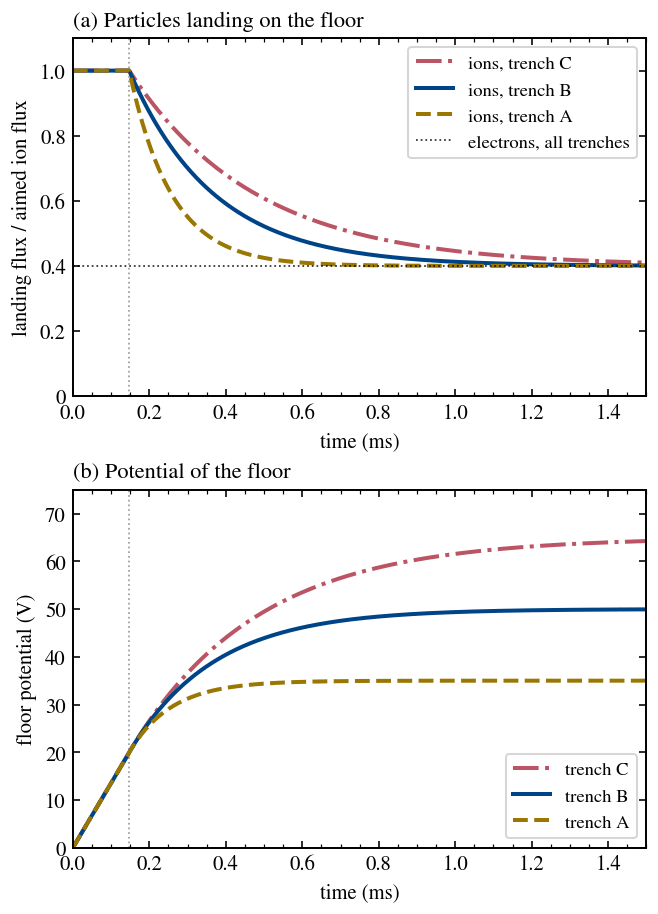

**Problem.** During plasma etching, ions fall nearly straight into an insulating trench, while many electrons are lost to its sidewalls. The floor charges positively and begins to turn ions back. The curves come from a one-dimensional charging model with a fixed electron supply. In each trench the singly charged ions enter with energies spread evenly between a lower limit $E_1$ and an upper limit $E_2$. Find the width $D=E_2-E_1$ for trench C, without using the film's capacitance or the ion current.

**Idea.** A floor at potential $V$ stops every ion that enters with less than $V$ electronvolts. The charging floor therefore scans the ion energies from below, and panel (a) records what fraction is left. Time only links the two panels.

**Step 1: pair the readings.** In (a), follow the dash-dotted curve down to 0.8, at about 0.28 ms. At the same time in (b), the floor is at about 35 V. The curve in (a) reaches 0.6 at about 0.51 ms, when the floor is at about 50 V.

**Step 2: turn the pairs into a width.** Between these moments, a rise of 15 V removed 0.2 of the ions. For an even spread,

$$D=\frac{15\ \text{eV}}{0.2}=75\ \text{eV}.$$

**Step 3: locate the range.** Rejection starts at the vertical dotted line, so the floor potential there gives $E_1$. Read it in (b) and add $D$: the fastest ions enter with $E_2\approx95$ eV.

**Check 1: is the spread even?** Compare the climb in (b) from the vertical line to 0.28 ms with the climb from there to 0.51 ms. The second takes much longer, yet the two are equally high, and each removes the same share of ions. The bend of the curve in time thus comes from the shrinking net current, not from an uneven energy spread.

**Check 2: where does charging end?** It stops when landing ions match electrons, at the horizontal dotted line in (a). That fraction of 75 eV is 30 eV, so the floor should settle at $95-30=65$ V. At the right edge of (b), trench C is just short of this.

**What the answer rests on.** The time axis assumes a parallel-plate capacitance. Fringing fields could slow the charging of an isolated trench two- or threefold, but they would stretch both panels alike and leave $D$ unchanged. Charged sidewalls are more serious: if they deflect ions away from the floor, the landing fraction no longer sorts by energy alone.

The scan also ends itself. No ion above 65 eV is ever turned back, so the top 30 eV of the range is inferred from the stated even spread. The curves alone would fix how many ions lie up there, but not how far up they reach.